# Does the Dirac oscillator spectrum depend on the coupling being linear in $r$?

Replacing $\mathbf p$ by $\mathbf p-im\omega\beta\mathbf r$ in the free Dirac equation gives

$$E_0^2=m^2c^4+4N\,mc^2\hbar\omega,\qquad N=\begin{cases}n,& j=l+\tfrac12,\\ n+j+1,& j=l-\tfrac12,\end{cases}$$

where $n$ counts the radial nodes and $l$ is the orbital quantum number, both of the upper component. For $j=l+\frac12$ the energy is independent of $j$, so these levels are infinitely degenerate. Where does the linearity of the coupling enter, and what changes without it? How large is the change for an electron with $\hbar\omega=0.1\,mc^2$?

## Answer

Linearity makes the squared equation harmonic and its spin-orbit coefficient constant. A cubic term of the same sign as the linear one spoils both. It shifts the levels with $N>0$ and separates their states of equal $N$ but different $\kappa$ (the spin-orbit quantum number defined below), while the states with $N=0$ stay at $mc^2$.

**Where linearity enters**

Take a general radial coupling $W(r)$, the standard representation with $\beta=\mathrm{diag}(1,1,-1,-1)$, and $E>0$:

$$H=c\,\boldsymbol\alpha\cdot(\mathbf p-i\beta W\hat{\mathbf r})+\beta mc^2 .$$

The upper and lower components obey

$$(E-mc^2)\varphi=c\,\boldsymbol\sigma\cdot(\mathbf p+iW\hat{\mathbf r})\chi,\qquad (E+mc^2)\chi=c\,\boldsymbol\sigma\cdot(\mathbf p-iW\hat{\mathbf r})\varphi .$$

Eliminating $\chi$ with the Pauli-matrix product rule gives

$$\frac{E^2-m^2c^4}{c^2}\,\varphi=\left[p^2+W^2-\hbar W'-\frac{2W}{r}\,(\hbar+\boldsymbol\sigma\cdot\mathbf L)\right]\varphi .$$

On a spinor spherical harmonic, $\hbar+\boldsymbol\sigma\cdot\mathbf L=-\hbar\kappa$, with $\kappa=-(l+1)$ for $j=l+\frac12$ and $\kappa=l$ for $j=l-\frac12$. Define

$$b=\sqrt{\frac{\hbar}{m\omega}},\qquad x=\frac rb,\qquad W=\frac{\hbar}{b}\,w(x),\qquad \varepsilon=\frac{E^2-m^2c^4}{mc^2\hbar\omega}.$$

With the radial part of $\varphi$ written as $u(x)/x$,

$$-u''+\left[\frac{l(l+1)}{x^2}+w^2-w'+2\kappa\,\frac wx\right]u=\varepsilon u. \tag{1}$$

The assumption enters here. For $w=x$, the term $w^2$ is a harmonic potential and $-w'+2\kappa w/x$ is the constant $2\kappa-1$. The radial oscillator has eigenvalues $4n+2l+3$, so

$$\varepsilon_0=4n+2(l+1+\kappa)=4N .$$

This is your spectrum. For $j=l+\frac12$ the spin-orbit constant cancels the $l$ dependence of the oscillator energy.

**The first correction**

Keep spherical symmetry and require the field $W\hat{\mathbf r}$ to be analytic at the origin. Then $w$ is odd in $x$, and its next term is cubic. Take the model

$$w=x+\lambda x^3,\qquad \lambda\ge0 .$$

The bracket in (1) gains

$$V=\lambda\left[2x^4+(2\kappa-3)x^2\right]+\lambda^2x^6 .$$

Since $V$ conserves $\kappa$ and $m_j$, and the levels at fixed $\kappa$ and $m_j$ are simple, nondegenerate perturbation theory applies. The normalised unperturbed states $|n\rangle$ are positive multiples of $x^{l+1}e^{-x^2/2}L_n^{l+1/2}(x^2)$. With $\nu=2n+l+\frac32$, the Laguerre recurrence reads

$$x^2|n\rangle=\nu|n\rangle-\sqrt{n\left(n+l+\tfrac12\right)}\,|n-1\rangle-\sqrt{(n+1)\left(n+l+\tfrac32\right)}\,|n+1\rangle. \tag{2}$$

Its diagonal element and squared norm give

$$\langle x^2\rangle=\nu,\qquad \langle x^4\rangle=\tfrac12\left[3\nu^2-l(l+1)+\tfrac34\right].$$

The coefficient of $\lambda$ in $\varepsilon$ is therefore

$$2\langle x^4\rangle+(2\kappa-3)\langle x^2\rangle=\begin{cases}4n(3n+2j+1),& j=l+\tfrac12,\\ 4(n+j+1)(3n+j+2),& j=l-\tfrac12.\end{cases}$$

Both cases equal $4N(3N-2\kappa)$, so

$$\boxed{E^2=m^2c^4+4N\,mc^2\hbar\omega\left[1+\lambda(3N-2\kappa)\right]+O(\lambda^2)}$$

and the first-order energy shift is

$$\delta E=2N(3N-2\kappa)\,\lambda\hbar\omega\,\frac{mc^2}{E_0}. \tag{3}$$

The expansion is taken at fixed $n$ and $j$, with the premise $\lambda(3N-2\kappa)\ll1$. States that share an $N>0$ but differ in $\kappa$ separate, each keeping its $2j+1$ orientations.

For $N=0$ the shift vanishes to every order. The operator in (1) factorises as $A^\dagger A$ with $A=d/dx+\kappa/x+w$, and for $\kappa=-(l+1)$ the equation $Au=0$ has the solution

$$u=x^{l+1}\exp\left(-\tfrac12x^2-\tfrac14\lambda x^4\right).$$

It is normalisable for every $l$ and every $\lambda\ge0$, so the level $E=mc^2$ remains infinitely degenerate.

In one dimension, $H=c\sigma_x(p-i\sigma_zW)+\sigma_zmc^2$ leads to $-u''+(w^2-w')u=\varepsilon u$ on the whole line. For $w=x$ this gives $E^2=m^2c^4+2n\,mc^2\hbar\omega$. The moments $\langle x^2\rangle=n+\frac12$ and $\langle x^4\rangle=\frac34(2n^2+2n+1)$ then give $\varepsilon=2n+3\lambda n^2+O(\lambda^2)$.

**Size for the electron**

Here $\hbar\omega=51.1$ keV and $b=1.22$ pm. Assume $\lambda=0.01$ as a model parameter, so that the coupling exceeds the linear one by 1.0% at $r=b$.

The last column of the table keeps the $\lambda^2x^6$ term. It comes from diagonalising $\varepsilon_0+V$, with $x^2$ represented by the matrix (2) in the lowest 20 states, and converting $\varepsilon$ to $E$ without expansion.

| $n$ | $l$ | $j$ | $N$ | $E_0-mc^2$ (keV) | Shift from (3) (keV) | Numerical shift (keV) |
|---|---|---|---|---|---|---|
| 1 | 0 | 1/2 | 1 | 93.6 | 4.32 | 4.09 |
| 1 | 1 | 3/2 | 1 | 93.6 | 6.05 | 5.68 |
| 1 | 2 | 5/2 | 1 | 93.6 | 7.77 | 7.23 |
| 0 | 1 | 1/2 | 3/2 | 135.4 | 3.03 | 2.89 |
| 1 | 1 | 1/2 | 5/2 | 211.7 | 9.94 | 9.14 |
| 0 | 2 | 3/2 | 5/2 | 211.7 | 6.32 | 5.92 |

For these states, (3) exceeds the numerical shift by between 4.9% and 8.7%. In the first row, the first-order shift is 4.6% of the excitation energy $E_0-mc^2$.

The comparison of (3) with the diagonalisation is extended in the figure to a range of $\lambda$, for the three $N=1$ states of the table at fixed $\hbar\omega=0.1\,mc^2$. The states are degenerate for the linear coupling, $\lambda=0$, and fan out in order of $j$ as the cubic term grows. The numerical shifts bend below the straight lines of (3), and the gap widens with both $\lambda$ and $j$, as the premise $\lambda(3N-2\kappa)\ll1$ suggests.

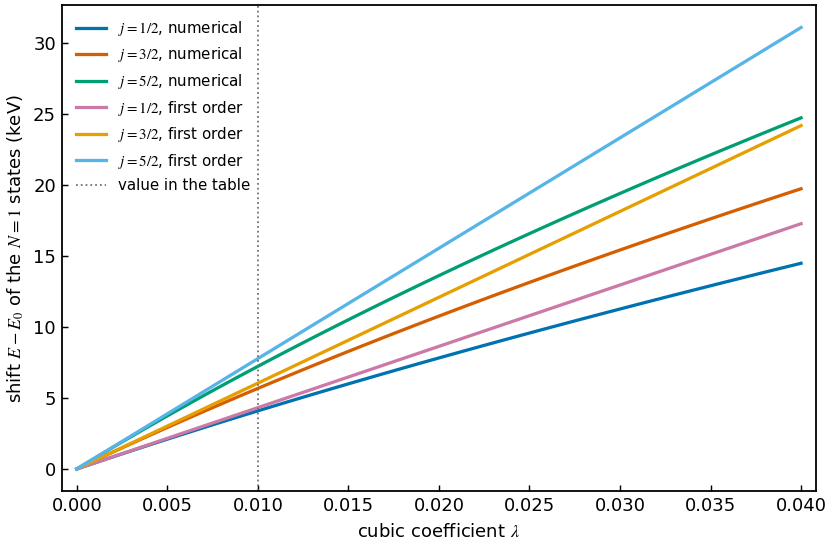

In this model the infinitely degenerate $N=1$ level becomes, to first order, a ladder in $j$ with spacing $4\lambda\hbar\omega\,mc^2/E_0=1.73$ keV. The premise of the expansion restricts this ladder to $2j+4\ll1/\lambda=100$.